# Galvanic enhancement of etching by a metal contact

## Statement

A semiconductor with exposed area $A_s$ is in electrical contact with a noble metal with exposed area $A_m$, and both are immersed in an oxidizing etchant. If the oxidant is reduced on both areas at the same transport-limited current density $i_L$, and every hole so produced is spent in dissolving the semiconductor, the semiconductor surface recedes at the mean rate

$$
R=R_0\left(1+\frac{A_m}{A_s}\right),\qquad R_0=\frac{i_L M}{nF\rho}. \tag{1}
$$

Here $M$ is the molar mass of a formula unit, $\rho$ the mass density of the semiconductor, $n$ the number of holes consumed per formula unit and $F$ the Faraday constant. The reference rate $R_0$ is that of the semiconductor without metal at the same $i_L$.

Three further results accompany Eq. (1).

**Limiting current.** On a plane covered entirely by the two materials, under a stagnant film of thickness $\delta$, the limiting current density is the same on both and equals

$$
i_L=\frac{zFDc_b}{\delta}, \tag{2}
$$

where $D$ is the diffusion coefficient of the oxidant, $c_b$ its bulk concentration and $z$ the number of electrons it accepts per molecule.

**Potential.** If dissolution follows a Tafel law in which the current grows by a factor $e$ for each potential increment $b$, the contact raises the potential of the semiconductor by

$$
\Delta E=b\,\ln\left(1+\frac{A_m}{A_s}\right). \tag{3}
$$

**Finite reduction rates.** If, in the same planar geometry, the oxidant is reduced with first-order rate constants $k_s$ on the semiconductor and $k_m$ on the metal, the mean rate obeys

$$
\frac{\theta_s}{1+\theta_s}+\frac{A_m}{A_s}\,\frac{\theta_m}{1+\theta_m}\;\le\;\frac{R}{R_0}\;\le\;\left(1+\frac{A_m}{A_s}\right)\frac{\bar\theta}{1+\bar\theta}. \tag{4}
$$

The Damköhler numbers are $\theta_s=k_s\delta/D$ and $\theta_m=k_m\delta/D$, their area average is $\bar\theta=(A_s\theta_s+A_m\theta_m)/(A_s+A_m)$, and $R_0$ keeps the value given by Eqs. (1) and (2).

## Premises and conventions

Cathodic and anodic currents are both counted as positive magnitudes. An etch rate is the speed of recession along the surface normal, and its mean is taken over $A_s$. The areas are those wetted by the solution; the buried interface between metal and semiconductor belongs to neither.

1. **Isolated couple in a steady state.** The two solids exchange charge through their contact and are connected to no external circuit. The charge stored on each is constant in time. There is no illumination.
2. **One cathodic reaction.** The oxidant is reduced irreversibly, $\mathrm{Ox}+z\,e^-\rightarrow\mathrm{Red}$. On the semiconductor it takes the electrons from the valence band and so injects holes. The electrons it takes from the metal are replaced from the valence band through the contact, which also injects holes.
3. **One anodic reaction.** Every injected hole is consumed by dissolution, $n$ holes for each formula unit. The products are soluble and leave no film. The metal does not dissolve, and the semiconductor has no parallel route of purely chemical dissolution.
4. **Common transport limit.** At the potential that the couple adopts, reduction proceeds at the same limiting current density $i_L$ on both areas.

Equation (1) for the mean rate rests on these four premises. The local rate and Eq. (3) need a fifth.

5. **Uniform anode.** The potential $E$ of the semiconductor relative to the adjacent solution has one value over $A_s$, and the anodic current density is the same increasing function $i_a(E)$ at every point.

Equations (2) and (4) use the following **film model**. The two materials form a periodic pattern that fills the plane $y=0$, and $A_s$ and $A_m$ are their areas in one period. The solution is stagnant for $0<y<\delta$, and the oxidant concentration is held at $c_b$ at $y=\delta$. Within the film the oxidant moves by Fickian diffusion with constant $D$, without migration or homogeneous reaction. The surface is held fixed in the transport problem, so the rates obtained are those of the planar geometry.

## Derivation

### Step 1. The limiting current density

Fick's law gives the molar flux density $-D\nabla c$. In a steady state its divergence vanishes, so

$$
\nabla^2c=0\qquad(0<y<\delta). \tag{5}
$$

The transport limit means that every oxidant molecule reaching the surface is reduced, so that $c=0$ at $y=0$. This condition is the same on both materials, and the pattern drops out of the boundary-value problem. The function

$$
c=c_b\,\frac{y}{\delta}
$$

satisfies Eq. (5) and both boundary conditions.

To show that it is the unique periodic solution, let $w$ be the difference of two solutions. It is harmonic and vanishes at $y=0$ and $y=\delta$. In Green's first identity for one period the contributions of opposite side faces cancel, which leaves $\int|\nabla w|^2\,dV=0$. Hence $w$ is constant, and its boundary values make it zero.

The flux density toward the surface is therefore $D\,\partial c/\partial y=Dc_b/\delta$ at every point of the plane. Each mole of oxidant accepts the charge $zF$, which gives Eq. (2). The film model with two perfect sinks thus satisfies premise 4.

### Step 2. Charge balance

Let $I_s$ and $I_m$ be the reduction currents on the semiconductor and on the metal. Let $I_c$ be the conventional current through the contact, positive from metal to semiconductor, and let

$$
I_a=\int_{A_s}i_a\,dA
$$

be the dissolution current. Reduction removes electrons from a solid and so adds positive charge to it. Dissolution carries positive charge from the semiconductor into the solution. The charges $Q_m$ and $Q_s$ of the two solids therefore change according to

$$
\frac{dQ_m}{dt}=I_m-I_c,\qquad \frac{dQ_s}{dt}=I_s+I_c-I_a .
$$

By premise 1 both derivatives vanish. The first equation gives $I_c=I_m$: the whole reduction current of the metal enters the semiconductor. The second then gives

$$
I_a=I_s+I_m. \tag{6}
$$

By premise 4, $I_s=i_LA_s$ and $I_m=i_LA_m$. The mean anodic current density is consequently

$$
\bar i_a=\frac{I_a}{A_s}=i_L\left(1+\frac{A_m}{A_s}\right). \tag{7}
$$

The fraction of the holes that arrives through the contact is $I_c/I_a=A_m/(A_s+A_m)$.

### Step 3. From current to etch rate

In a time $dt$ a surface element $dA$ consumes holes of total charge $i_a\,dA\,dt$. By premise 3 and Faraday's law, this charge dissolves $i_a\,dA\,dt/(nF)$ moles of formula units. Each mole occupies the volume $M/\rho$. Dividing the dissolved volume by $dA\,dt$ gives the local rate $i_aM/(nF\rho)$, and averaging over $A_s$ gives

$$
R=\frac{M}{nF\rho}\,\bar i_a=\frac{M}{nF\rho}\,\frac{I_s+I_m}{A_s}. \tag{8}
$$

Substitution of Eq. (7) proves Eq. (1).

Multiplying Eq. (1) by $A_s$ gives $RA_s=R_0(A_s+A_m)$. The couple thus loses the same volume per unit time as a bare semiconductor of area $A_s+A_m$. The metal enlarges the area that collects oxidant, while the loss of material remains confined to $A_s$.

### Step 4. Local rate and potential

Under premise 5 the anodic current density $i_a(E)$ has the same value at every point of $A_s$. It then equals its mean, and Eq. (1) gives the local rate as well.

Now take the Tafel law

$$
i_a(E)=i_*\exp\left(\frac{E-E_*}{b}\right),\qquad b>0,
$$

where $i_*$ is the current density at a reference potential $E_*$. Suppose that premise 4 holds both with and without the metal. Without it, Eq. (7) fixes the potential $E_0$ by $i_a(E_0)=i_L$. With it, the potential $E$ satisfies $i_a(E)=i_L(1+A_m/A_s)$. The quotient of these two conditions is

$$
\exp\left(\frac{E-E_0}{b}\right)=1+\frac{A_m}{A_s},
$$

and its logarithm is Eq. (3), with $\Delta E=E-E_0$. The anodic parameters $i_*$ and $b$ set the potential at which the couple operates. They do not enter the etch rate, because the supply of holes does not depend on potential while premise 4 holds.

### Step 5. Finite reduction rates

Keep premises 1 to 3 and the film model, and replace the perfect sink by the condition

$$
D\,\frac{\partial c}{\partial y}=kc\qquad(y=0), \tag{9}
$$

where $k$ equals $k_s$ on the semiconductor and $k_m$ on the metal, both taken at the operating potential. Let $\Phi$ be the molar flow of oxidant through one period of the plane $y=\delta$. In the steady state all of it is reduced at the surface, so $I_s+I_m=zF\Phi$. Equations (6) and (8) were obtained without premise 4, and together with Eq. (2) they give

$$
\frac{R}{R_0}=\frac{\Phi\,\delta}{Dc_bA_s}. \tag{10}
$$

To bound $\Phi$, define for periodic functions $u$ with $u=c_b$ at $y=\delta$ the functional

$$
G[u]=D\int|\nabla u|^2\,dV+\int_{y=0}k\,u^2\,dA .
$$

For the solution $c$, Green's identity and Eq. (5) turn the volume term into $c_b\Phi-\int_{y=0}Dc\,(\partial c/\partial y)\,dA$. By Eq. (9) the last integral cancels the surface term of $G$, so

$$
G[c]=c_b\Phi .
$$

Any other admissible function is $u=c+w$ with $w=0$ at $y=\delta$. The part of $G[c+w]$ that is linear in $w$ equals $2\int_{y=0}w\,(kc-D\,\partial c/\partial y)\,dA$, which vanishes by Eq. (9). The part quadratic in $w$ is non-negative. Hence $G[u]\ge c_b\Phi$.

Consider next a profile that is linear in $y$ and has the surface value $s$. Its contribution to $G$ per unit area is

$$
g(s)=\frac{D(c_b-s)^2}{\delta}+ks^2 .
$$

With $\theta=k\delta/D$, the condition $dg/ds=0$ gives $s=c_b/(1+\theta)$, and the minimum is

$$
g_{\min}=\frac{Dc_b^2}{\delta}\,\frac{\theta^2+\theta}{(1+\theta)^2}=\frac{Dc_b^2}{\delta}\,\frac{\theta}{1+\theta}. \tag{11}
$$

**Upper bound.** Take as $u$ a linear profile with the same $s$ over the whole period. The surface term then contains the area average of $k$, and the best choice of $s$ gives Eq. (11) with $\bar\theta$ in place of $\theta$. Therefore

$$
c_b\Phi\le(A_s+A_m)\,\frac{Dc_b^2}{\delta}\,\frac{\bar\theta}{1+\bar\theta}.
$$

**Lower bound.** Dropping the lateral derivatives from $G[c]$ cannot increase it. Along each vertical line, with local surface value $s$, the Cauchy–Schwarz inequality gives $\int_0^\delta(\partial c/\partial y)^2dy\ge(c_b-s)^2/\delta$. Each unit of area thus contributes at least $g(s)$, and so at least $g_{\min}$ for the local $\theta$. Therefore

$$
c_b\Phi\ge\frac{Dc_b^2}{\delta}\left(A_s\frac{\theta_s}{1+\theta_s}+A_m\frac{\theta_m}{1+\theta_m}\right).
$$

Inserting the two bounds in Eq. (10) proves Eq. (4).

## Limiting cases

**Fast reduction on both materials.** As $\theta_s$ and $\theta_m$ tend to infinity, both bounds tend to $1+A_m/A_s$, and Eq. (1) is recovered. Since $\theta/(1+\theta)$ increases with $\theta$, the true rate of the model falls short of Eq. (1) by a fraction of at most $1/(1+\theta_{\min})$, where $\theta_{\min}$ is the smaller of the two Damköhler numbers.

**Slow reduction on both materials.** To first order in the Damköhler numbers both bounds equal $\theta_s+\theta_mA_m/A_s$. If $k_s$ is independent of potential, and hence the same with and without the metal, the semiconductor without metal has $R/R_0=\theta_s$ to the same order, and the enhancement factor in this limit is $1+k_mA_m/(k_sA_s)$.

**Inert mask in place of the metal.** For $\theta_m=0$ and $\theta_s\to\infty$, Eq. (4) becomes $1\le R/R_0\le1+A_m/A_s$. The masked pattern etches at least as fast as the unpatterned semiconductor, and no faster than the pattern with a metal that is a perfect sink.

## Numerical illustration: an InP ridge with a platinum contact

Take a periodic array of InP ridges in an oxidizing acid. Each ridge top is 2 µm wide. Platinum fills the 6 µm wide trenches, makes contact with the ridge flanks and is flush with the tops, so that the wetted surface is planar at the start of the etch. A segment of length 100 µm has, in one period, $A_s$ = 200 µm² and $A_m$ = 600 µm².

The dissolution reaction is assumed to be

$$
\mathrm{InP}+3\,\mathrm{H_2O}+6\,h^+\rightarrow\mathrm{In^{3+}}+\mathrm{H_3PO_3}+3\,\mathrm{H^+},
$$

so that $n$ = 6. Atomic masses of 114.818 amu for indium and 30.974 amu for phosphorus give $M$ = 145.79 g/mol. The remaining parameters are assumed round values, and the results are those of this model system.

| Assumed parameter | Value |
|---|---|
| Density of the semiconductor, $\rho$ | 4.8 g/cm³ |
| Electrons per oxidant molecule, $z$ | 1 |
| Oxidant concentration, $c_b$ | 10 mol/m³ |
| Diffusion coefficient, $D$ | 1000 µm²/s |
| Film thickness, $\delta$ | 50 µm |
| Tafel parameter, $b$ | 50 mV |
| Rate constant on the ridge, $k_s$ | 1 mm/s |
| Rate constant on the contact, $k_m$ | 10 mm/s |

In the transport limit, Eq. (2) gives $i_L$ = 1.93 mA/cm², and the unpatterned semiconductor etches at $R_0$ = 1.01 nm/s. The platinum passes a current $I_c=i_LA_m$ = 11.6 nA into each ridge segment, which supplies 75 % of the holes consumed there. The anodic current density rises to 7.72 mA/cm², and by Eq. (3) the potential rises by 69 mV. Equation (1) gives an enhancement factor of 4.0 and an initial etch rate of the ridge of

$R$ = **4.05 nm/s**.

The assumed rate constants correspond to $\theta_s$ = 50, $\theta_m$ = 500 and $\bar\theta$ = 387.5. With these finite reduction rates, Eq. (4) places the initial etch rate between 4.02 and 4.04 nm/s, which is between 0.26 % and 0.64 % below the transport-limited value.

The relative etch rate $R/R_0$ lies between the two bounds of Eq. (4), plotted against $\theta_s$ at fixed $A_m/A_s$ = 3 and $k_m/k_s$ = 10 together with the rate without metal, $\theta_s/(1+\theta_s)$. The bounds separate visibly only in the crossover from slow to fast reduction. The example, at $\theta_s$ = 50, lies on the plateau where both approach the value 4.0 of Eq. (1), while the rate without metal approaches $R_0$.

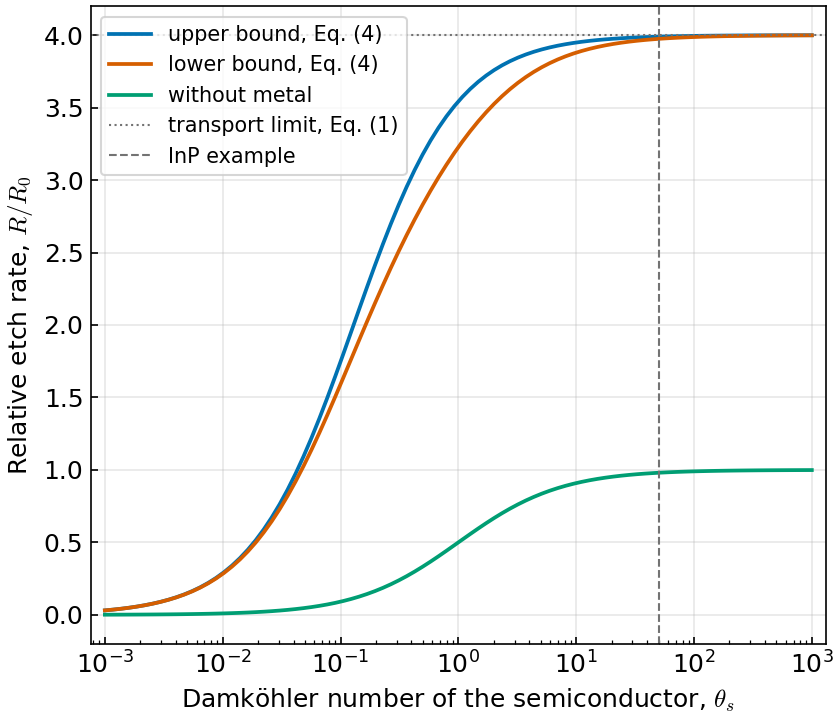

